# Ten-layer boron nitride under an AFM tip: why does the breakdown speed up, and how does it end?

**Question.** A flake of exfoliated boron nitride, ten layers thick, lies on a metal substrate under a conducting AFM tip. The voltage is held at 3 V. In this exercise the current jumps for the first time after 100 s, and for the second time 4 s later. I take each jump to be the loss of one layer, and I expected ten plateaus of equal length. How long will the remaining layers last, by what factor does the current rise at each jump, and how many plateaus can I record with one sample every 10 ms?

---

**Answer.** The lost layers no longer carry voltage, so the remaining ones carry more of it and fail sooner. For $n$ layers whose lifetime varies as $E^{-m}$, the total time is

$$T=\tau_1\sum_{j=1}^{n}\left(\frac{j}{n}\right)^m\approx\frac{\tau_1}{1-\exp(-m/n)}\qquad(m\gg1),$$

where $\tau_1$ is the time to the first jump. The problems below build this result, add the current, and then treat your flake.

**Conventions and premises**

- $V>0$ is the magnitude of the fixed voltage, $d_0$ the thickness per layer, $k$ the number of lost layers and $j=n-k$ the number of intact ones.
- The field under the tip is uniform and perpendicular to the layers. The layers are identical and contain no free charge while intact.
- A lost layer is a short: no voltage drops across it. The contacts and leads take no voltage either.
- Layers fail one at a time. The time from one failure to the next is $CE^{-m}$, where $E$ is the field in the intact layers. The constants $C$ and $m\ge1$ are the same at every stage, and earlier stages leave no damage in the intact layers.

## Problem 1: The field after $k$ losses

Find the field in the intact layers after $k<n$ layers have been shorted. By what factor does the next loss raise it?

**Solution.** Identical layers without free charge share one field $E_j$. The shorted layers contribute nothing to the voltage, so the $j$ intact ones must supply all of it:

$$V=j\,d_0E_j,\qquad E_j=\frac{V}{j\,d_0}=\frac{V}{(n-k)\,d_0}.$$

If at least two layers are intact, the next loss changes the field by the factor

$$\frac{E_{j-1}}{E_j}=\frac{j}{j-1}.$$

This factor grows as $j$ falls. Each loss therefore raises the field by a larger factor than the loss before it.

## Problem 2: From fields to times

Let $t_j$ be the length of the plateau with $j$ intact layers, so that $t_n=\tau_1$. Find $t_j$ and the total time $T$ until the last layer fails. Which value of $m$ would give the equal plateaus of the question?

**Solution.** The lifetime law gives $t_j=CE_j^{-m}$. Dividing by $\tau_1=CE_n^{-m}$ removes $C$:

$$\frac{t_j}{\tau_1}=\left(\frac{E_n}{E_j}\right)^m=\left(\frac{j}{n}\right)^m.$$

The stages follow one another, so their times add:

$$T=\tau_1S,\qquad S=\sum_{j=1}^{n}\left(\frac{j}{n}\right)^m.$$

Equal plateaus would need $m=0$, a lifetime that does not depend on the field. The sum would then be $n$. For $m\ge1$ every term with $j<n$ is less than 1, so $T<n\tau_1$.

## Problem 3: A closed form

Show that $S$ is less than

$$G=\frac{1}{1-\exp(-m/n)}.$$

What does this say about the share of the total time that is left after the first jump?

**Solution.** Count lost layers instead of intact ones:

$$S=\sum_{k=0}^{n-1}\left(1-\frac{k}{n}\right)^m.$$

For $0\le x\le1$ we have $1-x\le\exp(-x)$. Put $x=k/n$ and raise both sides to the power $m$. Each term is then at most $r^k$, with

$$r=\exp(-m/n).$$

Extending the sum of $r^k$ from $k=n-1$ to infinity adds positive terms. Hence

$$S<\sum_{k=0}^{\infty}r^k=\frac{1}{1-r}=G.$$

The first plateau takes the share $1/S$ of the total time. The share left after the first jump is therefore

$$1-\frac1S<1-\frac1G=r=\exp(-m/n).$$

If $m$ is several times $n$, this share is small: most of the life of the stack is the life of its first layer.

## Problem 4: How close is the closed form?

Show that the relative difference between $G$ and $S$ is less than $2/m$, whatever the number of layers.

**Solution.** We need an upper bound on each difference $\exp(-mx)-(1-x)^m$.

From $\exp(x)\ge1+x$ it follows for $0\le x\le1$ that

$$(1-x)\exp(x)\ge1-x^2.$$

Raise this to the power $m$. Bernoulli's inequality, which holds here because $m\ge1$ and $x^2\le1$, gives

$$(1-x)^m\exp(mx)\ge(1-x^2)^m\ge1-mx^2.$$

Multiplying by $\exp(-mx)$ and rearranging yields

$$\exp(-mx)-(1-x)^m\le mx^2\exp(-mx).$$

The terms of $G$ with $k\ge n$ have no partner in $S$. For them $x\ge1$, so $mx^2\ge1$ and $\exp(-mx)$ obeys the same upper bound. Summing over all $k$ gives

$$G-S\le\frac{m}{n^2}\sum_{k=0}^{\infty}k^2r^k=\frac{m}{n^2}\,\frac{r(1+r)}{(1-r)^3}.$$

The last sum follows from applying $r\,d/dr$ twice to $1/(1-r)$. Now divide by $G=1/(1-r)$ and write $a=m/n$, so that $r=\exp(-a)$ and $m/n^2=a^2/m$:

$$\frac{G-S}{G}\le\frac{1+r}{m}\,\frac{a^2r}{(1-r)^2}=\frac{1+r}{m}\left[\frac{a/2}{\sinh(a/2)}\right]^2.$$

For $a>0$ the square bracket is less than 1, and $1+r$ is less than 2. The relative difference is therefore less than $2/m$.

This proves the approximation for $m\gg1$ at any $n$, with two limiting cases:

- For $m\gg n$, $r$ tends to 0 and $T$ tends to $\tau_1$.
- For $1\ll m\ll n$, $1-r$ tends to $m/n$ and $T\approx\tau_1n/m$. Even a very thick stack then lasts $m$ times less than $n$ equal plateaus would.

## Problem 5: Reading the exponent from the trace

The first two plateaus have lengths $t_n$ and $t_{n-1}$. Find $m$. How do the plateaus change if an identical flake is held at another voltage $V'$?

**Solution.** Problem 2 gives

$$\frac{t_{n-1}}{t_n}=\left(\frac{n-1}{n}\right)^m.$$

Taking logarithms,

$$m=\frac{\ln(t_n/t_{n-1})}{\ln[n/(n-1)]}.$$

Neither $C$ nor $d_0$ enters, so the exponent follows from two times and a layer count.

At voltage $V'$ every field is multiplied by $V'/V$. Every plateau length is then multiplied by the same factor:

$$t_j'=t_j\left(\frac{V'}{V}\right)^{-m}.$$

Lowering the voltage stretches the whole cascade in time and leaves the ratios between its plateaus unchanged.

## Problem 6: The current step

Electrons tunnel through the intact layers. By what factor does the current rise when one layer is lost and at least one remains?

**Solution.** Four further premises are needed:

- The barrier is rectangular at zero voltage, with height $\phi$ above the Fermi level of either contact. A shorted layer extends its contact and keeps this height.
- The electrons have effective mass $m_*$ in the barrier and start at the Fermi level of the negative contact.
- With $q$ the elementary charge, $u=qV/\phi$ lies between 0 and 1. The barrier is then a trapezoid that stays above the electron energy throughout.
- The current is a prefactor times the WKB exponential, and the prefactor is the same at every stage.

At depth $x$ in the intact part the barrier height is $\phi-qVx/(jd_0)$. With the scaled depth $s=x/(jd_0)$, the WKB exponent becomes

$$2\int_0^{jd_0}\kappa(x)\,dx=2jd_0\,\bar\kappa,\qquad\bar\kappa=\kappa_0\int_0^1\sqrt{1-us}\,ds,\qquad\kappa_0=\frac{\sqrt{2m_*\phi}}{\hbar}.$$

The integral is elementary:

$$\bar\kappa=\kappa_0\,\frac{2}{3u}\left[1-(1-u)^{3/2}\right].$$

The mean decay constant $\bar\kappa$ depends on $V$ but not on $j$. At fixed voltage the barrier gets thinner, while its shape in the scaled depth stays the same. The exponent is thus proportional to $j$, and

$$\frac{I_{j-1}}{I_j}=\gamma=\exp(2\bar\kappa d_0).$$

The tunnel current climbs by equal steps on a logarithmic scale.

For $u\to0$ the mean $\bar\kappa$ tends to $\kappa_0$. At any finite voltage in the stated range it is smaller, because the integrand is less than 1 for $s>0$. The low-voltage factor $\exp(2\kappa_0d_0)$ therefore overstates the step at the stress voltage.

## Problem 7: Your flake

Apply the results to the ten-layer flake at 3 V. Find the remaining time, the current steps and the number of plateaus that are sure to be sampled. To what voltage must an identical flake be set if its fourth plateau is to last one sampling interval?

**Solution.** The times, the voltage and the layer count come from the question. The other inputs are assumed parameters of a model flake: thickness per layer 0.33 nm, barrier height 3.5 eV and effective mass 0.5 free-electron masses. The fields and current steps below are therefore the model's.

*Exponent.* Problem 5 with $n=10$ gives

$$m=\frac{\ln(t_{10}/t_9)}{\ln(10/9)},$$

which is 30.6.

*Current step.* The ratio $u$ is 0.857, inside the range of Problem 6. The zero-voltage decay constant is 6.78 nm⁻¹ and the mean at the stress voltage is 4.99 nm⁻¹. Each lost layer multiplies the tunnel current by 26.9. Using $\kappa_0$ instead would give 87.6.

*The first four plateaus.*

| Intact layers $j$ | Field (V/nm) | Plateau length (s) | Current relative to ten layers |
|---|---|---|---|
| 10 | 0.909 | 100 | 1 |
| 9 | 1.01 | 4 | 26.9 |
| 8 | 1.14 | 0.109 | 722 |
| 7 | 1.30 | 0.00185 | 1.94 × 10⁴ |

*Total time.* The sum of Problem 2 gives $T$ as 104.1 s. The closed form gives 104.9 s. Their relative difference is 0.79 %, below the limit $2/m$ of 6.5 %.

The exponent $m$ is varied in the plot below at a fixed count of ten layers, and the total time is shown in units of the first plateau, once from the sum $S$ and once from the closed form $G$. The closed form lies well above the sum at small $m$, but the two curves nearly merge by the flake's exponent of 30.6, where both are close to 1.

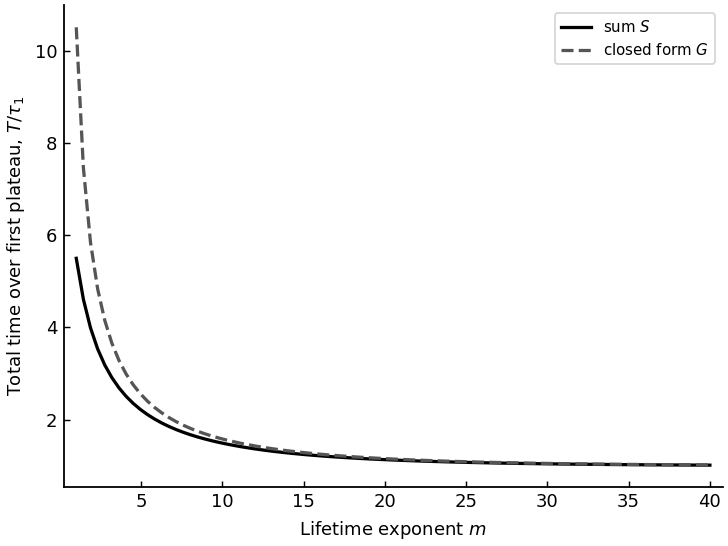

*Time left.* After the first jump 4.11 s remain, which is 3.95 % of the total. After the second jump 0.111 s remain for the last eight layers together.

*What the recorder sees.* The third plateau is longer than the sampling interval of 10 ms, so at least one sample falls on it. The first two are longer still. The last seven plateaus together take 1.87 ms, which is less than one interval. At most one sample can fall between the third jump and the final short. Three plateaus are thus sure to be sampled, and the next seven layers go within a single interval's length.

*Slowing the cascade.* For the fourth plateau to last one sampling interval $t_s$, Problem 5 requires

$$V'=V\left(\frac{t_7}{t_s}\right)^{1/m},$$

which is 2.84 V. The same stretch applies to the first plateau, which then lasts 540 s.

Your ten plateaus are therefore far from equal: the first takes most of the total time, and each later one is shorter than the one before.